# Overlap metrics of contracted classes and removal of linear dependence

**Student:** Multireference perturbation theory expands the first-order wave function in excitations among orthonormal orbitals. Why should those need an overlap matrix?

**Lecturer:** An internally contracted function is a spin-summed operator applied to the whole reference, and two operators can produce the same determinant. Take real orthonormal orbitals and a real, normalised reference $|0\rangle$. Inactive orbitals $i,j$ are doubly occupied, virtual orbitals $a,b$ are empty, and $t,u$ label active orbitals. With $p_\sigma^\dagger$ creating an electron of spin $\sigma=\alpha,\beta$ in orbital $p$, define

$$E_{pq}=\sum_\sigma p_\sigma^\dagger q_\sigma,\qquad D_{tu}=\langle0|E_{tu}|0\rangle .$$

The active density matrix $D$ is real and symmetric. For $a\ne b$ and $i\ne j$, consider the classes

$$P_t^\pm=(E_{ai}E_{bt}\pm E_{bi}E_{at})|0\rangle,\qquad Q_t^\pm=(E_{ti}E_{aj}\pm E_{tj}E_{ai})|0\rangle .$$

Functions with different inactive or virtual occupations are orthogonal, so we fix those labels. The metric $S$ is then the overlap matrix in the active index.

**Student:** Show me determinants before any general formula.

**Lecturer:** Model triplet CH₂ with two singly occupied active orbitals $x,y$. The smallest set containing both classes adds $i,j,a,b$, giving six electrons in six orbitals. With $|c\rangle$ the filled inactive shell, the reference is $|T\rangle=x_\alpha^\dagger y_\alpha^\dagger|c\rangle$. Anticommuting the operators gives

$$E_{ai}E_{bx}|T\rangle=-d_1-d_2,\qquad E_{bi}E_{ax}|T\rangle=d_1+d_3,$$

where, with $|r\rangle=y_\alpha^\dagger|c\rangle$, the orthonormal determinants are

$$d_1=a_\alpha^\dagger b_\alpha^\dagger i_\alpha|r\rangle,\quad d_2=a_\beta^\dagger b_\alpha^\dagger i_\beta|r\rangle,\quad d_3=a_\alpha^\dagger b_\beta^\dagger i_\beta|r\rangle .$$

The shared determinant cancels in the sum and doubles in the difference:

$$P_x^+=d_3-d_2,\qquad P_x^-=-2d_1-d_2-d_3 .$$

The squared norms are 2 and 6. In the second class the electron entering $x$ must have spin $\beta$, and $Q_x^\pm$ has the same expansions in

$$d_1'=x_\beta^\dagger a_\beta^\dagger i_\beta j_\beta|T\rangle,\quad d_2'=x_\beta^\dagger a_\alpha^\dagger i_\beta j_\alpha|T\rangle,\quad d_3'=x_\beta^\dagger a_\alpha^\dagger i_\alpha j_\beta|T\rangle .$$

The functions for $y$ have the same norms and are orthogonal to those for $x$, because their active occupations differ. Both classes therefore have metrics $2I$ and $6I$, with $I$ the unit matrix.

**Student:** I see constants and no density matrix.

**Lecturer:** The triplet has $D=I$. For a general reference use $[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}$, and note that moving an electron out of an empty orbital or into a full one gives zero. With brackets denoting expectation values in $|0\rangle$, the direct and cross terms of the first class are

$$\langle E_{tb}E_{ia}E_{ai}E_{bu}\rangle=2\langle E_{tb}E_{bu}\rangle=2D_{tu},$$

$$\langle E_{tb}E_{ia}E_{bi}E_{au}\rangle=-\langle E_{tb}E_{ba}E_{au}\rangle=-D_{tu}.$$

In the second class $E_{ti}$ commutes with $E_{aj}$, and $\langle E_{it}E_{ui}\rangle=2\delta_{tu}-D_{tu}$, so

$$\langle E_{it}E_{ja}E_{aj}E_{ui}\rangle=2(2\delta_{tu}-D_{tu}),$$

$$\langle E_{it}E_{ja}E_{ai}E_{uj}\rangle=\langle E_{it}E_{ji}E_{uj}\rangle=-(2\delta_{tu}-D_{tu}).$$

Each metric is two direct terms plus or minus two cross terms:

$$\boxed{S^{P+}=2D,\quad S^{P-}=6D,\quad S^{Q+}=2(2I-D),\quad S^{Q-}=6(2I-D).}$$

Between a plus and a minus function the terms cancel in pairs. Setting $D=I$ recovers the determinant count.

**Student:** But your triplet cannot tell $D$ from $2I-D$, and nothing in it is linearly dependent.

**Lecturer:** Then keep the orbitals and take a model singlet,

$$|\theta\rangle=(\cos\theta\,x_\alpha^\dagger x_\beta^\dagger-\sin\theta\,y_\alpha^\dagger y_\beta^\dagger)|c\rangle,\qquad 0\le\theta<\pi/2 .$$

Here $D$ is diagonal, so $x,y$ are natural orbitals, with occupations $n_x=2\cos^2\theta$ and $n_y=2\sin^2\theta$. In the rotated orbitals $v=(x+y)/\sqrt2$ and $w=(x-y)/\sqrt2$,

$$D=\begin{pmatrix}1&\cos2\theta\\ \cos2\theta&1\end{pmatrix}.$$

At $\theta=0$ every function keeps its squared norm of 2 or 6, yet all four metrics are singular: $P_v^\pm=P_w^\pm$ and $Q_v^\pm=-Q_w^\pm$.

**Student:** Then $S^{-1/2}$ does not exist. How do you orthonormalise?

**Lecturer:** Diagonalise $S$. The combination formed with a normalised eigenvector has squared norm equal to its eigenvalue, so a zero eigenvalue marks the zero function. Discarding it leaves the span unchanged. Put the remaining orthonormal eigenvectors in the columns of $U$ and their eigenvalues in the diagonal matrix $s$. Then

$$X=Us^{-1/2},\qquad X^{\mathsf T}SX=I,$$

so the columns of $X$ give orthonormal combinations. For $P^+$ in the $v,w$ basis and $\theta>0$,

$$X=\frac1{2\sqrt2}\begin{pmatrix}1/\cos\theta&1/\sin\theta\\ 1/\cos\theta&-1/\sin\theta\end{pmatrix}.$$

At $\theta=0$ the second column is omitted.

Since each metric is linear in $D$, natural orbitals diagonalise all four. The eigenvalues are $2n$, $6n$, $2(2-n)$ and $6(2-n)$. Thus a natural orbital's $P$ functions vanish at $n=0$, with no electron to remove, and its $Q$ functions vanish at $n=2$, with no room to add one. The table lists the eigenvalues in the order $x,y$, including an assumed model angle of 0.2 rad.

| Reference | $n_x,\ n_y$ | $S^{P+}$ | $S^{P-}$ | $S^{Q+}$ | $S^{Q-}$ |
|---|---|---|---|---|---|
| Triplet | 1, 1 | 2, 2 | 6, 6 | 2, 2 | 6, 6 |
| Singlet, $\theta$ = 0.2 | 1.92, 0.0789 | 3.84, 0.158 | 11.5, 0.474 | 0.158, 3.84 | 0.474, 11.5 |
| Singlet, $\theta$ = 0 | 2, 0 | 4, 0 | 12, 0 | 0, 4 | 0, 12 |

**Student:** Could I also discard the eigenvalue 0.158 of $S^{P+}$ without changing the span?

**Lecturer:** No. The operators $E_{ay}$ and $E_{by}$ annihilate the first term of $|\theta\rangle$, while the second term gives our determinant pattern once for each spin. Hence $P_y^+$ is $\sin\theta$ times a fixed function of squared norm 4, in agreement with $2n_y=4\sin^2\theta$. Multiplying by $1/(2\sin\theta)$, here 2.52, gives the same unit vector for every $\theta>0$ in our range. Discarding a positive eigenvalue therefore removes one dimension from the first-order space.

To see where discarding an eigenvalue leaves the span unchanged, follow the singlet's eigenvalues against $\theta$ on a logarithmic scale, with the table's angle of 0.2 rad marked. Since $n_x+n_y=2$, each $P$ curve for one orbital is also the $Q$ curve for the other, and at $\theta=\pi/4$, where $D=I$, the curves cross at the triplet's values 2 and 6. All eigenvalues are positive for $0<\theta<\pi/2$: those of $P_y^\pm$ and $Q_x^\pm$ reach zero only at $\theta=0$, and those of $P_x^\pm$ and $Q_y^\pm$ only in the limit $\theta\to\pi/2$.

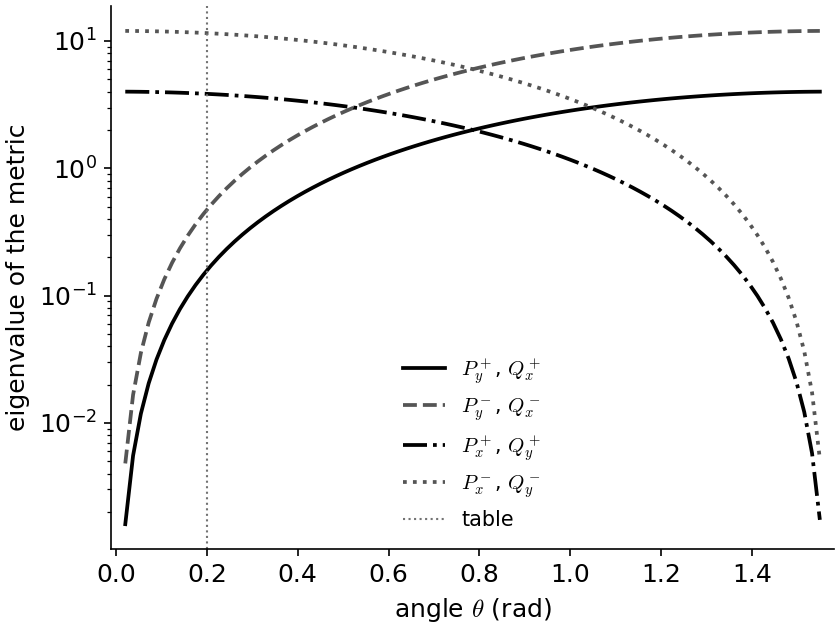

